Student: A NiO cell has a residual filament beside the bulk oxide, each with its own activation energy. Why should the Arrhenius slope of the whole cell mean anything?

Lecturer: Fix the premises first. The paths join the same two equipotential electrodes, are ohmic and independent, and share one temperature T. Path i has conductance G_i = A_i exp(−βE_i), where β = 1/(kT) and k is Boltzmann's constant. Neither the prefactors A_i > 0 nor the energies E_i depend on T. With G = Σ G_i, define the apparent activation energy as E_app = −d ln G/dβ. Since dG_i/dβ = −E_i G_i,

E_app = Σ w_i E_i, with w_i = G_i/G.

The weights are positive and sum to one, so the slope gives the conductance-weighted mean of the energies.

Student: But the weights change with temperature. Couldn't the mean move either way?

Lecturer: The quotient rule gives dw_i/dβ = w_i(E_app − E_i). Multiply by E_i and sum:

dE_app/dβ = E_app² − Σ w_i E_i² = −Var,

where Var = Σ w_i(E_i − E_app)² is the weighted variance. Because dβ/dT = −1/(kT²),

dE_app/dT = Var/(kT²) ≥ 0.

The mean never falls on heating, and it is constant if all the energies are equal.

Student: That fixes a sign. The size still depends on areas, thickness, conductivities and energies.

Lecturer: Count dimensions. Let filament f and bulk b span the thickness L, with cross-sections S_f and S_b and conductivity prefactors σ_f and σ_b, so A_f = σ_f S_f/L and A_b = σ_b S_b/L. Take Δ = E_b − E_f > 0. Adding a constant to both energies leaves the weights unchanged, so they depend on two conductances, A_f and A_b, and two energies, Δ and kT. Four quantities with two independent dimensions form two dimensionless groups:

x = Δ/(kT), Λ = ln(A_b/A_f) = ln[σ_b S_b/(σ_f S_f)].

Thickness cancels: it scales G as 1/L and leaves the slope alone. The conductance ratio is r = G_b/G_f = exp(Λ − x), the bulk share is w = r/(1 + r), and

E_app = E_f + wΔ, Var = w(1 − w)Δ², dw/dx = −w(1 − w).

Student: Then cold gives E_f and hot gives E_b.

Lecturer: The first half holds. For r ≪ 1, reached by cooling or by shrinking S_b/S_f, the geometric series gives

E_app = E_f + Δ(r − r² + …).

For r ≫ 1, expand in 1/r instead:

E_app = E_b − Δ(1/r − 1/r² + …).

Enlarging S_b/S_f reaches that regime, but heating cannot raise r beyond exp(Λ). For x ≪ 1, expand w about x = 0, where it equals w_∞ = A_b/(A_f + A_b):

E_app = E_f + Δ[w_∞ − w_∞(1 − w_∞)x + O(x²)].

The hot limit is the prefactor-weighted mean, which falls short of E_b by Δ/[1 + exp(Λ)].

Student: At least a higher bulk barrier must raise the slope.

Lecturer: Vary Δ at fixed E_f, T and Λ. The excess is E_app − E_f = kT·xw. For small Δ, the expansion in x shows it growing as w_∞Δ. For large Δ, the expansion in r gives Δ exp(Λ − x), which tends to zero because the bulk loses its share of the current. Between them,

d(xw)/dx = w[1 − x(1 − w)]

vanishes at x = 1 + r. There is one such point, since r falls as x grows. Call its ratio r*; it solves r* + ln r* = Λ − 1. The largest excess is therefore kT·r*, reached at Δ = kT(1 + r*).

Student: And at fixed Δ, where does the bulk take over?

Lecturer: The currents are equal at r = 1, so the crossover temperature is

T_c = Δ/(kΛ),

and there E_app = (E_f + E_b)/2. This requires Λ > 0. As Λ decreases to zero T_c diverges, and for Λ ≤ 0 the filament carries more than half the current at every finite temperature. Dimensional analysis supplies the scale Δ/k, and the prefactors divide it by Λ.

Student: A single temperature makes it sound like a sharp transition.

Lecturer: Then find its width. Put ℓ = ln 9. The bulk share is 1/10 at x = Λ + ℓ and 9/10 at x = Λ − ℓ. For Λ > ℓ, both are reached, at

T_low = Δ/[k(Λ + ℓ)] and T_high = Δ/[k(Λ − ℓ)].

Subtracting,

(T_high − T_low)/T_c = 2ℓΛ/(Λ² − ℓ²) = (2ℓ/Λ)(1 + ℓ²/Λ² + …).

For large Λ the relative width shrinks as the inverse logarithm of the prefactor ratio. As Λ decreases to ℓ, it diverges.

Student: The variance peaks at w = 1/2. So E_app rises fastest at T_c?

Lecturer: It changes fastest there when plotted against β. Against T,

dE_app/dT = k x² w(1 − w).

Setting the logarithmic derivative with respect to x to zero gives 2/x = 1 − 2w, or

x tanh[(x − Λ)/2] = 2.

For Λ > 0 the left side is negative below x = Λ and increases without bound above it, so there is one root, and it exceeds Λ. For large Λ, put x = Λ + δ. To leading order Λδ/2 = 2, so δ ≈ 4/Λ, and the steepest rise lies at T_s ≈ T_c(1 − 4/Λ²), below the crossover.

Student: Give me numbers.

Lecturer: Take a model cell with these assumed parameters: L = 20 nm; for the filament, S_f = 10 nm², σ_f = 1000 S/m and E_f = 0.1 eV; for the bulk, S_b = 1 µm², σ_b = 10000 S/m and E_b = 0.6 eV. The results belong to this model rather than to NiO as a material. They are Λ = 13.8, T_c = 420 K, and:

At 300 K: G = 10.5 nS, w = 0.00397, E_app = 0.102 eV.
At 360 K: G = 21.9 nS, w = 0.0910, E_app = 0.145 eV.
At 420 K: G = 63.1 nS, w = 0.500, E_app = 0.350 eV.
At 480 K: G = 295 nS, w = 0.849, E_app = 0.525 eV.

Student: Do the expansions survive those values?

Lecturer: At 300 K the leading cold correction rΔ is 1.992 meV, against the full excess of 1.984 meV. Varying Δ at that temperature could raise the excess to 0.271 eV, at Δ = 0.296 eV.

The crossover runs from 362 K to 499 K. Its width is 137.1 K; the leading term gives 133.6 K, and the first correction brings that to 137.0 K. The steepest rise is at 411.5 K, against 411.2 K from the expansion.

Student: Surely the slope still characterises the materials, whatever the cell size.

Lecturer: Multiply S_b/S_f by s. Then Λ gains ln s, and for Λ + ln s > 0 the crossover moves to

T_c(s) = T_c/(1 + ln s/Λ) ≈ T_c(1 − ln s/Λ),

where the last form needs |ln s| ≪ Λ. Ten times the bulk area lowers it to 360 K and raises the slope at 360 K to 0.350 eV, with neither barrier changed. A tenth of the area moves it to 504 K.

Multiplying S_b/S_f by s thus moves the rise of E_app along the temperature axis, as the plot shows for the original bulk area S_b = 1 µm², for ten times that area and for a tenth of it, with all other parameters fixed. Each curve climbs from near E_f = 0.1 eV towards E_b = 0.6 eV and passes (E_f + E_b)/2 at its own crossover T_c(s). The larger the bulk area, the lower the crossover temperature and the narrower the rise, although the barriers are the same in all three cells.

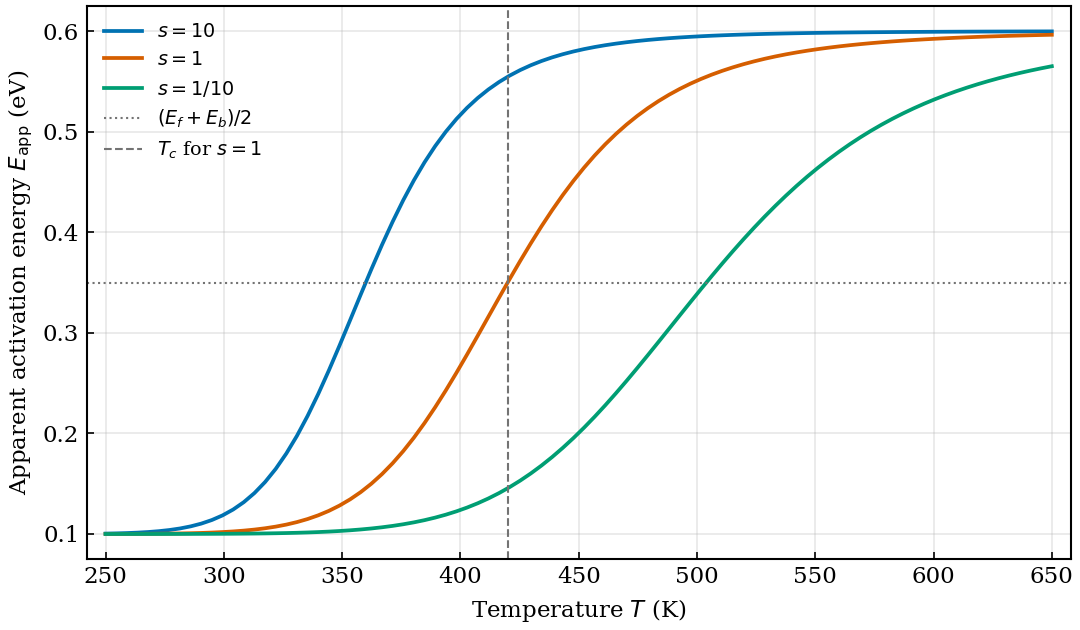

Alternatively, shrink the filament to one face of the cubic cell, S_f = a², using the compiled NiO lattice constant a = 4.171 Å (Liu 2019) and assuming σ_f and E_f unchanged. With the original bulk area, the crossover falls to 325 K.

Student: And if I find a slope that falls on heating?

Lecturer: Then a premise fails. Put the same elements in series, so that 1/G = Σ exp(βE_i)/A_i. Now E_app is the mean weighted by the resistance shares v_i = G/G_i, which obey dv_i/dβ = v_i(E_i − E_app). The sign reverses: dE_app/dβ is plus the variance, and with unequal energies the slope falls on heating.

Or keep the two parallel paths and multiply both prefactors by Tⁿ. That adds nkT to E_app, giving

dE_app/dT = k[n + x² w(1 − w)].

For negative n, the slope then falls wherever x² w(1 − w) < −n. A falling slope thus excludes parallel paths with constant prefactors and constant energies, however many of them you add.